# Thermal Broadening of a Core-Level Edge Singularity in a Metal Line

When a photon ejects a core electron from a metal, the conduction electrons feel the potential of the core hole. They respond by creating electron-hole pairs of arbitrarily small energy. At zero temperature this gives a photoemission line that diverges as a power law at threshold. At temperature $T$ the divergence becomes a finite, asymmetric peak, whose shape is derived here.

## Premises and conventions

Units with $\hbar=1$ are used, so time is an inverse energy, and $\beta=1/kT$. The premises are:

1. The photoelectron leaves without interacting with the metal, and its matrix element is constant over the line.
2. The core hole is static and does not decay, and the ions stay at rest. The width obtained below therefore comes from electron-hole pairs alone.
3. Before emission the conduction electrons are independent, in equilibrium at temperature $T$, with Hamiltonian $H$. After emission the Hamiltonian is $H+V$, where
$$V=\sum_\nu\frac{U_\nu}{N}\sum_{k,k'}c^\dagger_{k\nu}c_{k'\nu}.$$
Here $\nu$ labels spin and orbital channels, $N$ is the number of sites and $U_\nu$ is a contact potential.
4. The density of states $\rho_\nu$ per site and channel is constant around the Fermi level. A smooth cutoff energy $\xi$ represents the finite band.
5. The response is kept to second order in the cumulant expansion, that is, to second order in $V$ in the exponent.
6. $kT\ll\xi$ and $|\varepsilon|\ll\xi$, where $\varepsilon$ is the energy measured from threshold. Positive $\varepsilon$ means higher binding energy: the metal keeps the energy $\varepsilon$.

## Step 1: from the spectrum to a time function

Let $p_i$ be the thermal weight of initial state $i$, and let $f$ label the eigenstates of $H+V$. With binding energy $B$ and bare core-level energy $E_c$, the golden rule gives
$$A=\sum_{i,f}p_i\,|\langle f|i\rangle|^2\,\delta\big(B-E_c-(E_f-E_i)\big).$$

Writing the delta function as a time integral and summing over the final states gives
$$A=\int_{-\infty}^{\infty}\frac{dt}{2\pi}\,e^{i(B-E_c)t}\,G(t),\qquad G(t)=\big\langle e^{iHt}e^{-i(H+V)t}\big\rangle .$$

The operator in the average obeys the equation of motion of a time-ordered exponential of $-i\int_0^t V(t')\,dt'$, with $V(t)=e^{iHt}Ve^{-iHt}$. For $t>0$ its first two cumulants are
$$\ln G(t)=-i\langle V\rangle t-\int_0^t dt_1\int_0^{t_1}dt_2\,C(t_1-t_2),$$
where $C(t)=\langle V(t)V(0)\rangle-\langle V\rangle^2$. Negative times follow from $G(-t)=G(t)^*$.

## Step 2: the noise spectrum of the electrons

Wick's theorem for independent electrons gives
$$C(t)=\sum_\nu(\rho_\nu U_\nu)^2\int dE\int dE'\,f(E)\,[1-f(E')]\,e^{-i(E'-E)t},$$
with the Fermi function $f$. Each term moves an electron from $E$ to $E'$ and so creates a pair of energy $\omega=E'-E$. Define
$$\alpha=\sum_\nu(\rho_\nu U_\nu)^2 .$$

The remaining integral over $E$ at fixed $\omega$ follows from the identity
$$f(E)[1-f(E+\omega)]=\frac{f(E)-f(E+\omega)}{1-e^{-\beta\omega}} .$$
The integral of the numerator over all $E$ is $\omega$, at any temperature. Thus
$$C(t)=\int_{-\infty}^{\infty}d\omega\,S(\omega)\,e^{-i\omega t},\qquad S(\omega)=\frac{\alpha\,\omega}{1-e^{-\beta\omega}}\,e^{-|\omega|/\xi},$$
where the last factor is the cutoff of premise 4.

With $n(\omega)=1/(e^{\beta\omega}-1)$ and $J(\omega)=\alpha\omega e^{-\omega/\xi}$ for $\omega>0$, this means
$$S(\omega)=J(\omega)[1+n(\omega)],\qquad S(-\omega)=J(\omega)\,n(\omega).$$
The first expression describes energy given to the electrons, the second energy taken from them.

## Step 3: the time integrals

For one frequency,
$$\int_0^t dt_1\int_0^{t_1}dt_2\,e^{-i\omega(t_1-t_2)}=\frac{t}{i\omega}+\frac{1-e^{-i\omega t}}{\omega^2}.$$

The term linear in $t$ shifts the line. Combining $\omega$ and $-\omega$, the occupation numbers cancel, and the shift is
$$-\int_0^\infty d\omega\,\frac{J(\omega)}{\omega}=-\alpha\xi .$$
The threshold therefore lies at $B=E_c+\langle V\rangle-\alpha\xi$, and $\varepsilon$ is measured from there. What remains is $g(t)=e^{-\Phi(t)}$ with
$$\Phi(t)=\int_0^\infty d\omega\,\frac{J(\omega)}{\omega^2}\Big[(1-e^{-i\omega t})+2n(\omega)(1-\cos\omega t)\Big].$$

**Zero-temperature part.** The first term is a Frullani integral:
$$\alpha\int_0^\infty\frac{d\omega}{\omega}\,e^{-\omega/\xi}(1-e^{-i\omega t})=\alpha\ln(1+i\xi t).$$

**Thermal part.** Expand $n(\omega)=\sum_{m\ge1}e^{-m\beta\omega}$ and integrate each term:
$$2\alpha\int_0^\infty\frac{d\omega}{\omega}\,e^{-\omega/\xi}\,n(\omega)(1-\cos\omega t)=\alpha\sum_{m=1}^{\infty}\ln\!\left[1+\frac{t^2}{(m\beta+1/\xi)^2}\right].$$

With $d=kT/\xi$, the product formula of the gamma function sums the series, and
$$g(t)=(1+i\xi t)^{-\alpha}\left|\frac{\Gamma(1+d+ikTt)}{\Gamma(1+d)}\right|^{2\alpha}.$$

## Step 4: times long compared with $1/\xi$

For $kT\ll\xi$, set $d\to0$ in the gamma functions and use
$$|\Gamma(1+iy)|^2=\frac{\pi y}{\sinh\pi y}.$$
For $\xi|t|\gg1$ the first factor becomes $(\xi|t|)^{-\alpha}e^{-i\pi\alpha\,\mathrm{sgn}(t)/2}$. The factors of $|t|$ cancel, leaving
$$g(t)=e^{-i\pi\alpha\,\mathrm{sgn}(t)/2}\left[\frac{\pi kT}{\xi\sinh(\pi kT|t|)}\right]^{\alpha}.$$

Temperature thus replaces the power law $(\xi|t|)^{-\alpha}$ by an exponential decay once $|t|$ exceeds about $1/(\pi kT)$. The phase factor has to be kept, because it produces the asymmetry of the line.

This form may be used down to $t=0$ if $0<\alpha<1$, since its singularity is then integrable. Replacing the first factor changes the time integral by at most an amount of order $1/\xi$. The integral itself is of order $(kT)^{-1}(kT/\xi)^\alpha$ at fixed $\varepsilon/kT$. The ratio, $(kT/\xi)^{1-\alpha}$, vanishes as $kT/\xi\to0$.

## Step 5: the Fourier transform

Because $g(-t)=g(t)^*$,
$$A(\varepsilon)=\frac1\pi\,\mathrm{Re}\left\{e^{-i\pi\alpha/2}\left(\frac{\pi kT}{\xi}\right)^{\alpha}\int_0^\infty dt\,\frac{e^{i\varepsilon t}}{[\sinh(\pi kTt)]^{\alpha}}\right\}.$$

Let $x=\varepsilon/(2\pi kT)$ and substitute $y=e^{-2\pi kTt}$. The integral becomes a beta function:
$$\frac{2^{\alpha-1}}{\pi kT}\int_0^1dy\,y^{\alpha/2-ix-1}(1-y)^{-\alpha}=\frac{2^{\alpha-1}}{\pi kT}\,\frac{\Gamma(\alpha/2-ix)\,\Gamma(1-\alpha)}{\Gamma(1-\alpha/2-ix)}.$$

The reflection formula removes the denominator:
$$\frac{1}{\Gamma(1-\alpha/2-ix)}=\frac{1}{\pi}\,\Gamma(\alpha/2+ix)\,\sin\!\big(\pi\alpha/2+i\pi x\big).$$
The two gamma functions containing $x$ are complex conjugates, so their product is $|\Gamma(\alpha/2+ix)|^2$. The only complex factor left is the sine with its phase, and
$$\mathrm{Re}\left[e^{-i\pi\alpha/2}\sin\!\big(\pi\alpha/2+i\pi x\big)\right]=\tfrac12\,e^{\pi x}\sin\pi\alpha .$$

Finally $\Gamma(1-\alpha)\sin(\pi\alpha)/\pi=1/\Gamma(\alpha)$. Collecting the factors gives the result:

$$\boxed{A(\varepsilon)=\frac{1}{4\pi^2kT}\left(\frac{2\pi kT}{\xi}\right)^{\alpha}\frac{e^{\varepsilon/2kT}}{\Gamma(\alpha)}\left|\Gamma\!\left(\frac{\alpha}{2}+\frac{i\varepsilon}{2\pi kT}\right)\right|^2}$$

## Step 6: what the formula says

**Scaling.** $A(\varepsilon)$ equals $T^{\alpha-1}$ times a function of $\varepsilon/kT$. At fixed $\alpha$ and $\xi$, curves for different temperatures coincide when $T^{1-\alpha}A$ is plotted against $\varepsilon/kT$. The width is proportional to $T$, and the peak height to $T^{\alpha-1}$.

**Detailed balance.** The squared modulus is even in $\varepsilon$, so
$$A(-\varepsilon)=e^{-\varepsilon/kT}A(\varepsilon).$$
Intensity below threshold comes from electrons that give thermal energy to the photoelectron.

**Low-temperature limit.** For large $|x|$, Stirling's formula gives $|\Gamma(\alpha/2+ix)|^2\to2\pi|x|^{\alpha-1}e^{-\pi|x|}$. For $\varepsilon>0$ the exponentials cancel:
$$A(\varepsilon)\to\frac{\varepsilon^{\alpha-1}}{\xi^\alpha\,\Gamma(\alpha)}.$$
For $\varepsilon<0$ the intensity vanishes. This is the zero-temperature edge singularity.

**Width for small $\alpha$.** Write $\varepsilon=\pi\alpha kT\,u$. Then
$$\frac{A(\varepsilon)}{A(0)}=e^{\pi\alpha u/2}\,\frac{\big|\Gamma\big(\tfrac{\alpha}{2}(1+iu)\big)\big|^2}{\Gamma(\alpha/2)^2}.$$
Since $\Gamma(z)\to1/z$ for small $z$, this tends to $1/(1+u^2)$ as $\alpha\to0$ at fixed $u$. The centre of the line is then a Lorentzian with half width at half maximum
$$\Delta=\pi\alpha kT .$$

The time function gives the same answer: at long times $|g(t)|$ decays as $e^{-\pi\alpha kT|t|}$. The rate is $\pi S(0)$, because $S(0)=\alpha kT$. The broadening is therefore set by the low-frequency noise of the conduction electrons at the core-hole site.

## Numerical illustration: a metal line at two temperatures

Consider a shallow core level in a model metal line, measured at 80 K and 300 K. The singularity exponent is assumed to be $\alpha=$ 0.2 and the cutoff $\xi=$ 5 eV. Both are parameters of the model and are held fixed with temperature.

The peak and the two half-maximum points follow from the expression for $A(\varepsilon)/A(0)$. For the assumed $\alpha$ the maximum lies at $u=$ 0.159, and the half-maximum points lie at $u=$ −0.733 and $u=$ 1.39. Multiplication by $\pi\alpha kT$ converts these values to energies. The last row of the table applies detailed balance at $\varepsilon=$ 30 meV.

| Quantity | 80 K | 300 K |
|---|---|---|
| $kT$ (meV) | 6.89 | 25.9 |
| Small-$\alpha$ full width $2\pi\alpha kT$ (meV) | 8.66 | 32.5 |
| Full width from the boxed formula (meV) | 9.21 | 34.5 |
| Peak position above threshold (meV) | 0.687 | 2.58 |
| $A(-\varepsilon)/A(\varepsilon)$ | 0.0129 | 0.313 |

The full width from the boxed formula is 1.06 times the small-$\alpha$ estimate, at both temperatures.

The relative intensity $A(\varepsilon)/A(0)$ is plotted against $u=\varepsilon/(\pi\alpha kT)$ for the assumed $\alpha=$ 0.2, for $\alpha=$ 0.4, and for the Lorentzian limit $\alpha\to0$. In these variables each curve holds at every temperature with $kT\ll\xi$. As $\alpha$ grows, the maximum moves above threshold, and the line loses intensity on the low-energy side and gains a tail on the high-energy side.

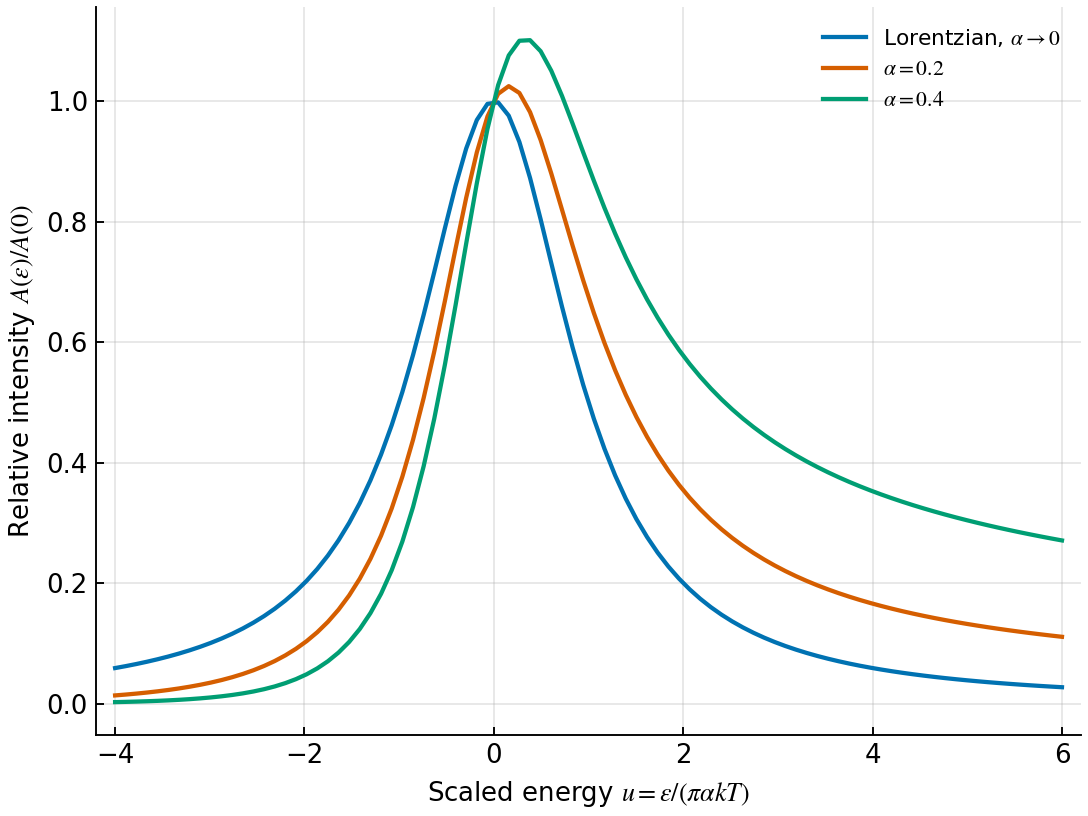

The cutoff can be checked at the higher temperature, where $kT/\xi=$ 0.00517. Integrating the time function of Step 3, with its cutoff factors intact, gives 1.001 times the boxed value of $A(0)$.

Cooling the line from 300 K to 80 K narrows this contribution by the factor $T_2/T_1=$ 3.75 and raises the peak by the factor $(T_2/T_1)^{1-\alpha}=$ 2.88. In the model, the full width falls from 34.5 meV to 9.21 meV.